# The low-temperature plateau of multiphonon capture and its first thermal correction

In multiphonon capture of a carrier by an oxide defect, the lattice around the defect relaxes and the released electronic energy goes into vibrations. This guide derives the probability weight for releasing $p$ phonons as $T\to0$, and then its first change on warming. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The derivation uses three premises.

1. **One mode, displaced.** The defect couples to one harmonic mode of angular frequency $\omega$. Capture shifts the equilibrium position of the mode and leaves $\omega$ unchanged.
2. **Weak, constant coupling.** The electronic matrix element $V$ depends neither on the mode coordinate nor on temperature, and the rate follows from Fermi's golden rule.
3. **Thermal start.** Before capture the mode is in equilibrium at temperature $T$.

Let $q$ be the mode coordinate in units of $\sqrt{\hbar/(M\omega)}$, with $M$ the mode mass. The potential energies before (i) and after (f) capture are

$$U_i=\tfrac12\hbar\omega\,q^2,\qquad U_f=\tfrac12\hbar\omega\,(q-q_0)^2-E .$$

Here $E$ is the energy difference between the two minima, positive when capture releases energy. The direction of $q$ is chosen so that $q_0>0$. The Huang–Rhys factor is

$$S=\tfrac12 q_0^2 ,$$

so $S\hbar\omega$ is the relaxation energy: the height of the final parabola at $q=0$ above its own minimum.

Write $|m_i\rangle$ for the initial oscillator state with $m$ quanta and $|k_f\rangle$ for the final one with $k$ quanta. Their energies are $\hbar\omega(m+\tfrac12)$ and $\hbar\omega(k+\tfrac12)-E$. The number of phonons released is $p=k-m$.

## 2. From the rate to a weight

The golden rule, averaged over the initial occupation probabilities $P_m$, gives

$$\Gamma=\frac{2\pi|V|^2}{\hbar}\sum_{m,k}P_m\,|\langle k_f|m_i\rangle|^2\,\delta\big(E-(k-m)\hbar\omega\big).$$

The zero-point energies have cancelled because both parabolas share the same $\omega$.

**Predict:** which terms of this double sum belong to the same spectral line?

Those with equal $k-m$. Collecting them gives

$$\Gamma=\frac{2\pi|V|^2}{\hbar}\sum_p W_p\,\delta(E-p\hbar\omega),\qquad W_p=\sum_m P_m F_{m+p,m},\qquad F_{k,m}=|\langle k_f|m_i\rangle|^2 .$$

For $p\ge0$ the sum over $m$ starts at $m=0$. The prefactor does not depend on temperature, so the strength of line $p$ varies with $T$ exactly as $W_p$ does.

The occupation probabilities are those of a harmonic oscillator in equilibrium. With

$$y=e^{-\hbar\omega/kT},$$

where the $k$ beside $T$ is Boltzmann's constant, normalising the geometric series gives

$$P_m=(1-y)\,y^m .$$

**Predict:** which overlaps are needed to find $W_p$ through first order in $y$?

Two are enough: $F_{p,0}$ from the ground state and $F_{p+1,1}$ from the state with one quantum. Terms with $m\ge2$ carry at least $y^2$.

## 3. The overlap from the ground state

Let $a=(q+d/dq)/\sqrt2$ be the lowering operator of the initial oscillator. The final oscillator has the same form with $q$ replaced by $q-q_0$, so its lowering operator is

$$b=a-\frac{q_0}{\sqrt2}=a-\sqrt S .$$

Since $a|0_i\rangle=0$,

$$b\,|0_i\rangle=-\sqrt S\,|0_i\rangle .$$

Define $c_k=\langle k_f|0_i\rangle$.

**Predict:** multiply the last equation from the left by $\langle k_f|$. What relation between neighbouring $c_k$ results?

Because $\langle k_f|b=\sqrt{k+1}\,\langle (k+1)_f|$, the result is

$$\sqrt{k+1}\;c_{k+1}=-\sqrt S\;c_k .$$

Repeated use from $k=0$ gives

$$c_k=\frac{(-\sqrt S)^k}{\sqrt{k!}}\,c_0 .$$

The final states form a complete orthonormal set and $|0_i\rangle$ is normalised, so

$$1=\sum_{k=0}^\infty|c_k|^2=|c_0|^2\sum_{k=0}^\infty\frac{S^k}{k!}=|c_0|^2e^S .$$

Hence $|c_0|^2=e^{-S}$, and

$$F_{p,0}=e^{-S}\frac{S^p}{p!}.$$

This is a Poisson distribution in $p$ with mean $S$.

## 4. The plateau

As $T\to0$, $y\to0$. Then $P_0\to1$, and the combined probability of all excited initial states is $1-P_0=y\to0$. Each overlap satisfies $0\le F_{k,m}\le1$, so the excited states contribute at most $y$ to $W_p$. Therefore

$$\boxed{\,W_p(T\to0)=e^{-S}\frac{S^p}{p!}\,},\qquad p\ge0 .$$

**Predict:** does this limit agree with the idea that capture must be thermally activated over the crossing of the two parabolas?

Find the crossing first. On a line with $E=p\hbar\omega$, setting $U_i=U_f$ gives

$$q\,q_0=S-p,$$

so the crossing lies at $q=(S-p)/q_0$. Its height above the initial minimum is

$$E_b=\tfrac12\hbar\omega\,\frac{(S-p)^2}{q_0^2}=\hbar\omega\,\frac{(S-p)^2}{4S}.$$

For $S\ne p$, the Boltzmann factor $e^{-E_b/kT}$ vanishes as $T\to0$. The weight $e^{-S}S^p/p!$ stays positive. The remaining capture comes from the overlap of the ground-state wavefunction with the final vibrational state and needs no thermal energy. When $E_b>\tfrac12\hbar\omega$, the crossing lies beyond the classical turning point of the ground state, and the capture is called nuclear tunnelling.

## 5. The overlap from one quantum

Now define $d_k=\langle k_f|1_i\rangle$. Since $S$ is real, $a^\dagger=b^\dagger+\sqrt S$, and

$$|1_i\rangle=a^\dagger|0_i\rangle=(b^\dagger+\sqrt S)\,|0_i\rangle .$$

**Predict:** express $d_k$ through the known amplitudes $c_k$ and $c_{k-1}$.

With $\langle k_f|b^\dagger=\sqrt k\,\langle(k-1)_f|$,

$$d_k=\sqrt k\,c_{k-1}+\sqrt S\,c_k .$$

The recurrence of Section 3 gives $c_{k-1}=-\sqrt{k/S}\;c_k$ for $k\ge1$. Substitution yields

$$d_k=\left(\sqrt S-\frac{k}{\sqrt S}\right)c_k=\frac{S-k}{\sqrt S}\,c_k .$$

For $k=0$ the first term is absent, and the same formula holds.

The two contributions have opposite signs. Their interference must be kept when the amplitude is squared:

$$F_{k,1}=\frac{(S-k)^2}{S}\,e^{-S}\frac{S^k}{k!}.$$

**Predict:** what must the sum of $F_{k,1}$ over all $k$ be, and why?

It must equal 1, because $|1_i\rangle$ is normalised. The formula passes this test: the sum is the Poisson average of $(k-S)^2$ divided by $S$, and a Poisson distribution of mean $S$ has variance $S$.

Releasing $p$ phonons from the one-quantum state means ending with $k=p+1$ quanta. Thus

$$F_{p+1,1}=e^{-S}\frac{S^p}{(p+1)!}\,(p+1-S)^2,$$

and the ratio to the ground-state overlap is

$$\frac{F_{p+1,1}}{F_{p,0}}=\frac{(p+1-S)^2}{p+1}=p+1-2S+\frac{S^2}{p+1}.$$

## 6. The first thermal correction

Insert $P_0=1-y$ and $P_1=(1-y)y$ into $W_p$:

$$W_p=(1-y)F_{p,0}+(1-y)y\,F_{p+1,1}+(1-y)\sum_{m\ge2}y^mF_{m+p,m}.$$

**Predict:** what is the coefficient of $y$? Watch for a contribution from the ground state.

It is $F_{p+1,1}-F_{p,0}$. Warming adds a path from the one-quantum state, and it also removes probability from the ground state. Define

$$B=\frac{F_{p+1,1}}{F_{p,0}}-1=p-2S+\frac{S^2}{p+1}.$$

Then

$$W_p=e^{-S}\frac{S^p}{p!}\,(1+By)+R,$$

with the remainder

$$R=-y^2F_{p+1,1}+(1-y)\sum_{m\ge2}y^mF_{m+p,m}.$$

The remainder can be bounded without computing further overlaps. Since every overlap probability lies between 0 and 1, the first term lies between $-y^2$ and 0. The second lies between 0 and

$$(1-y)\sum_{m\ge2}y^m=y^2 .$$

Hence

$$|R|\le y^2 .$$

The correction can also be written with the mean phonon number

$$n=\frac{1}{e^{\hbar\omega/kT}-1}=\frac{y}{1-y}.$$

**Predict:** does replacing $y$ by $n$ change the first-order coefficient?

No. The difference is $n-y=ny$, which is of second order. At fixed $S$ and $p$, therefore,

$$\boxed{\,W_p=e^{-S}\frac{S^p}{p!}\left\{1+n\left[p-2S+\frac{S^2}{p+1}\right]+O(n^2)\right\},\qquad n=e^{-\hbar\omega/kT}+O\!\left(e^{-2\hbar\omega/kT}\right)}$$

for integer $p\ge0$ and $S>0$.

## 7. Reading the correction

### Why there is a plateau

Put $x=\hbar\omega/kT$. For every fixed power $N$, $x^Ne^{-x}\to0$ as $x\to\infty$. The thermal change thus vanishes faster than any power of $T$, which makes $W_p(T)$ flat at low temperature.

If $B\ne0$, the relative change obeys

$$\ln\left|\frac{W_p(T)}{W_p(0)}-1\right|=\ln|B|-\frac{\hbar\omega}{kT}+O(y).$$

Plotted against $1/T$, its limiting slope is $-\hbar\omega/k$. The energy in this slope is one phonon energy, not the crossing height $E_b$.

### Why the sign can change

**Predict:** can warming reduce the weight of a line?

Write the coefficient as

$$B=\frac{(p+1-S)^2-(p+1)}{p+1}.$$

It is positive when $|S-(p+1)|>\sqrt{p+1}$ and negative when $|S-(p+1)|<\sqrt{p+1}$. So warming can lower the weight. At $S=p+1$ the two amplitudes in $d_{p+1}$ cancel, the one-quantum path closes, and $B=-1$. What remains at first order is the loss of population from the ground state.

### Does the total weight stay equal to 1?

Completeness of the final states requires $\sum_pW_p=1$ at every temperature. The first-order changes must therefore add to zero.

**Predict:** is it enough to add the changes for $p\ge0$?

No. A mode that starts with one quantum can end with none, which is the line $p=-1$. Its first-order weight is

$$yF_{0,1}=y\,S e^{-S}.$$

For $p\ge0$, the Poisson average of $p-2S$ is $-S$. The last part of $B$ contributes

$$e^{-S}\sum_{p\ge0}\frac{S^{p+2}}{(p+1)!}=S\,(1-e^{-S}).$$

The changes for $p\ge0$ add to $-ySe^{-S}$, which cancels the gain of the line $p=-1$. Total probability is conserved at first order.

## 8. Numerical illustration: a control transistor at cryogenic temperature

Consider a model gate-oxide defect in a silicon transistor for quantum-computer control at 4 K. Take $S=$ 10 and $p=$ 3, with an assumed phonon energy $\hbar\omega=$ 50 meV. The line then lies at an assumed release energy $E=p\hbar\omega=$ 150 meV. The results below belong to this model.

**Predict:** will warming raise or lower this line?

The coefficient is

$$B=p-2S+\frac{S^2}{p+1},$$

which equals 8. It is positive, so the first thermal change raises the weight.

| Quantity | Model value |
|---|---|
| Plateau weight $e^{-S}S^p/p!$ | 0.00757 |
| $y=e^{-\hbar\omega/kT}$ at 4 K | 1.01 × 10⁻⁶³ |
| First relative correction $By$ at 4 K | 8.05 × 10⁻⁶³ |
| Crossing height $E_b$ | 61.2 meV |
| Boltzmann factor $e^{-E_b/kT}$ at 4 K | 6.74 × 10⁻⁷⁸ |

At the operating temperature the weight is its plateau value to every digit shown. The crossing height exceeds $\tfrac12\hbar\omega$, so this capture is nuclear tunnelling, and the Boltzmann factor for the crossing is far smaller than the weight.

How warm must the mode become before the first correction reaches $\delta=$ 1 percent? Set $By=\delta$ and solve for temperature:

$$T_\delta=\frac{\hbar\omega}{k\ln(B/\delta)} .$$

This gives $T_\delta=$ 86.8 K. Dividing the bound $|R|\le y^2$ by the plateau weight shows that the omitted terms change the relative correction by at most 0.021 percentage points there. For this model defect, cooling from $T_\delta$ to 4 K therefore lowers the capture weight by about 1 percent, down to the plateau value of 0.00757.

The plot below shows the full weight $W_p$, summed over all initial states and divided by its plateau value, for $p=$ 3 and $\hbar\omega=$ 50 meV. Both curves start out flat; on warming, the line of the model defect with $S=$ 10 gains weight, while a line with $S=p+1$, where $B=-1$, loses some.

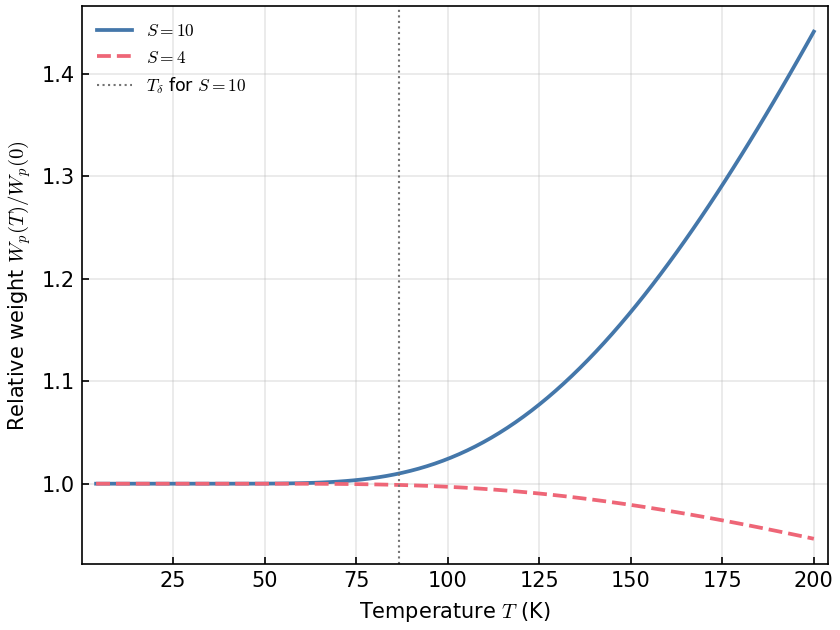

